Induction time and critical wafer loading of a nitrous-catalysed bath: limits and scaling

1. Balance and conventions

An etch bath oxidises silicon through dissolved nitrous species, which the surface reaction itself regenerates. Let c be their total concentration. Five premises define the model.

• The catalysed reaction turns over k c events per unit wafer area and time, with k constant and c taken in the bulk liquid. The unit of k is that of a velocity.
• Each event yields g > 0 net nitrous species, so g is a pure number.
• Every volume element of the liquid loses nitrous species at the rate kd c. The unit of kd is an inverse time.
• Wafer area A, temperature and the other reactants stay constant during the induction period.
• At first, the whole liquid volume V is well mixed. Section 5 replaces this premise by a finite recirculation flow.

Production in the bath is g k A c and loss is kd V c. With the abbreviation G = g k A, a volume per time, the balance reads

V dc/dt = (G − kd V) c.

Its solution is c(t) = c0 exp(λt), with growth rate λ = G/V − kd. Growth requires λ > 0, hence

A/V > kd/(g k).

For c1 > c0 > 0, the time from the initial level c0 to the working level c1 follows by integrating dc/(λc):

τ = ln(c1/c0)/(g k A/V − kd).

At equality in the loading condition c stays constant. Below it c decays, and the working level is not reached.

2. Dimensional analysis

Eight quantities occur: τ, c0, c1, g, k, A, V and kd. Their dimensions are built from amount, length and time, which are independent here. Five dimensionless groups therefore exist, for example kd τ, c1/c0, g, k A/(V kd) and A^(3/2)/V.

The balance reduces this set. Area, yield and rate coefficient enter through G, so g and the shape group A^(3/2)/V have no separate effect. With the loading number and the logarithmic gain

Λ = g k A/(kd V),   ℓ = ln(c1/c0),

the result becomes

kd τ = ℓ/(Λ − 1),   Λ > 1.

Two baths with equal Λ and equal c1/c0 have equal kd τ. Scaling A and V by the same factor at fixed g, k and kd leaves the induction time unchanged. Scaling all lengths by a factor s multiplies A/V by 1/s and lowers Λ by the same factor.

The relative sensitivities follow by differentiation:

d ln τ/d ln A = −Λ/(Λ − 1),
d ln τ/d ln V = +Λ/(Λ − 1),
d ln τ/d ln kd = 1/(Λ − 1).

The first also holds for g and k in place of A. All three magnitudes diverge as Λ approaches 1 from above.

3. Small and large values of each parameter

Area, rate coefficient and yield. These three share the same limits, because each is proportional to Λ when the others are fixed. For large Λ,

1/(Λ − 1) = 1/Λ + 1/Λ² + 1/[Λ²(Λ − 1)].

The first two terms give

τ ≈ (ℓV/G)(1 + kd V/G).

The leading time is that of a loss-free bath and varies as 1/A. The correction is positive because loss slows growth. Near the threshold, put A = A*(1 + ε), where A* = kd V/(g k). Then τ = ℓ/(kd ε): halving the excess area doubles the time. For small A the bath decays at the rate kd(1 − Λ), which tends to kd as A tends to zero.

Volume. At fixed G, a small volume gives τ ≈ ℓV/G + ℓkd V²/G². The time thus starts linearly in V, with a quadratic correction. The largest volume that the wafers can hold against loss is V* = G/kd. For V = V*(1 − η), with 0 < η < 1,

τ = (ℓ/kd)(1/η − 1).

Beyond V* the bath decays at the rate kd(1 − V*/V), which approaches kd in a large volume.

Loss coefficient. For small kd, the same expansion reads τ ≈ ℓV/G + ℓkd V²/G². For kd = (G/V)(1 − δ), with 0 < δ < 1, the time is ℓV/(Gδ). For kd much larger than G/V, the decay rate is approximately kd, with the correction −G/V.

Concentration ratio. Write ρ = c1/c0. For ρ close to 1,

τ ≈ [(ρ − 1) − (ρ − 1)²/2]/λ.

For large ρ the time rises logarithmically: each further factor of ten adds ln(10)/λ. The ratio does not enter the critical loading.

4. Crossovers and design for a target time

The ratio of τ to the loss-free time ℓV/G is Λ/(Λ − 1). It equals 2 at Λ = 2, where the net growth rate equals kd. This defines the crossover: for 1 < Λ < 2 the delay due to loss exceeds the loss-free time, and for Λ > 2 it is smaller. In terms of area the crossover lies at twice the critical area. In terms of volume it lies at V*/2.

For a required induction time T, solving for the area gives

A = [V/(g k)](kd + ℓ/T).

The first term balances loss and the second supplies growth. They are equal at T = ℓ/kd. For much longer target times the area approaches A*. For much shorter ones it varies as 1/T, with A* as the additive correction.

5. Finite recirculation

Now let the wafers sit in a well-mixed tank of volume Vt, connected to a well-mixed loop of volume Vl by a flow Q in each direction. The total volume is V = Vt + Vl. With tank concentration c and loop concentration cl,

Vt dc/dt = G c − kd Vt c − Q(c − cl),
Vl dcl/dt = −kd Vl cl + Q(c − cl).

Seek a common factor exp[(μ − kd)t]. The second equation gives cl/c = Q/(Q + μVl). Insertion into the first gives

Vt Vl μ² + (QV − G Vl)μ − GQ = 0.

Define f = Vl/V, β = Q/G and y = μV/G. Then

f(1 − f)y² + (β − f)y − β = 0,

y = {f − β + √[(β − f)² + 4f(1 − f)β]}/[2f(1 − f)].

The product of the two roots is negative, so this is the single positive root. At y = 1 the quadratic equals −f². At y = 1/(1 − f) it equals βf/(1 − f). The positive root therefore lies between these two values.

The limits are

fast flow, β large: y ≈ 1 + f²/β,
slow flow, β small: y ≈ (1 − β)/(1 − f) + β²/f.

The fast limit recovers the total volume V, while the slow limit leaves the tank volume Vt. The fast-flow constant 1 and the linear slow-flow expression meet at β = f, that is at Q = G Vl/V. There y = 1/√(1 − f), the geometric mean of its two limits.

Let the initial state have the ratio cl/c of the growing solution, with c0 and c1 measured in the tank. Then

τQ = ℓ/[kd(Λy − 1)],   Λy > 1.

Since y > 1, τQ is shorter than the well-mixed τ whenever Λ > 1. To first order in 1/β,

τQ ≈ τ[1 − Λf²/((Λ − 1)β)].

The factor Λ/(Λ − 1) enlarges the flow correction near threshold.

The critical loading follows from setting μ = kd in the quadratic. With θ = Q/(kd Vl),

Λcrit = 1 − f/(1 + θ).

Growth occurs above this value, because the quadratic is then negative at μ = kd and its positive root exceeds kd. For large θ, Λcrit ≈ 1 − f/θ. For small θ, Λcrit ≈ 1 − f + fθ. The crossover θ = 1 lies at Q = kd Vl, where Λcrit is midway between its limits. Slow flow lowers the threshold because it carries less nitrous species into the loop, where they are lost without being regenerated.

6. A batch of 50 wafers in a recirculated tank

The wafers have a diameter of 300 mm. Both faces react and the edges are left out, so one wafer contributes the area πD²/2 = 0.141 m² and the batch 7.07 m². The tank holds 0.05 m³ and the loop 0.03 m³. The flow is 600 cm³/s, and the working level is 20 times the initial level.

The kinetic parameters are assumed for a model bath: g = 0.5, k = 0.1 mm/s and kd = 0.002 s⁻¹. The times and wafer counts below are results of this model.

First take the whole volume as well mixed:

• Loading: A/V = 88.4 m⁻¹; critical value 40 m⁻¹.
• Loading number: Λ = 2.21.
• Critical wafer count: 22.6, so the smallest growing batch has 23 wafers.
• Largest volume that 50 wafers can sustain: V* = 0.177 m³.
• Growth rate: λ = 0.00242 s⁻¹.
• Induction time: τ = 1240 s.

The batch lies above the crossover Λ = 2, so the delay due to loss is smaller than the loss-free time of 678 s.

Now include the finite flow. The loop fraction is f = 0.375, and β = 1.70. The crossover flow for growth is 133 cm³/s, and that for the threshold is 60 cm³/s. The chosen flow exceeds both. The root is y = 1.08, which gives τQ = 1080 s. The first-order formula gives 1050 s. The loop starts at 0.808 times the tank concentration. The critical count falls to 21.9, and the smallest growing batch to 22 wafers.

Changing the wafer count at fixed volumes and flow gives:

Wafers | Λ | τ, well mixed (s) | τQ, finite flow (s)
25 | 1.10 | 1.43 × 10⁴ | 1.01 × 10⁴
50 | 2.21 | 1240 | 1080
100 | 4.42 | 438 | 369

Doubling the batch from 25 to 50 wafers shortens the well-mixed time by a factor of 11.6. The next doubling shortens it by a factor of 2.83. The difference expresses the approach to the threshold.

Both induction times climb steeply away from the loss-free time as the batch shrinks towards the threshold, with τQ below the well-mixed τ throughout. The curves show the times against the wafer count on a logarithmic time axis, for Vt = 0.05 m³, Vl = 0.03 m³, Q = 600 cm³/s, c1/c0 = 20 and the kinetic parameters assumed above. At the marked crossover Λ = 2, which lies at 45.3 wafers, the well-mixed time is twice the loss-free time.

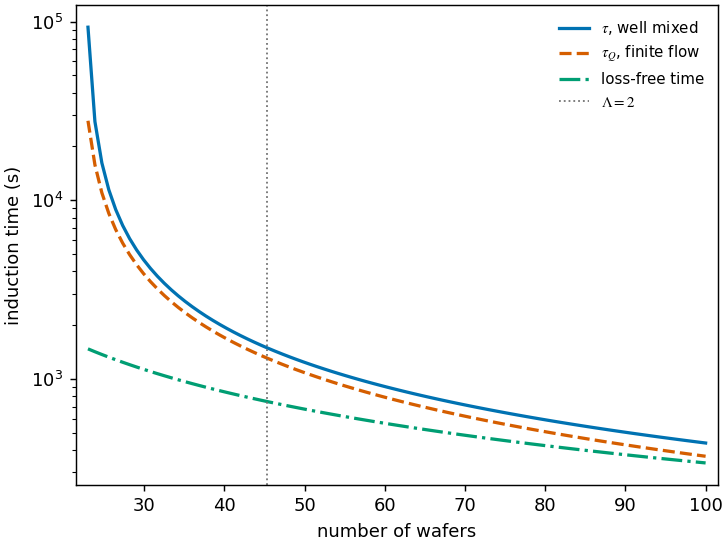

Suppose the target is T = 600 s. In the well-mixed model, the area formula requires 79.1 wafers, which means 80 whole wafers to meet the target. With the batch held at 50 wafers, the alternative is a higher initial level. The permitted ratio is c1/c0 = exp(λT) = 4.27, so c0 must be raised by a factor of 4.69. This seeding shortens the induction time but leaves the critical wafer count unchanged.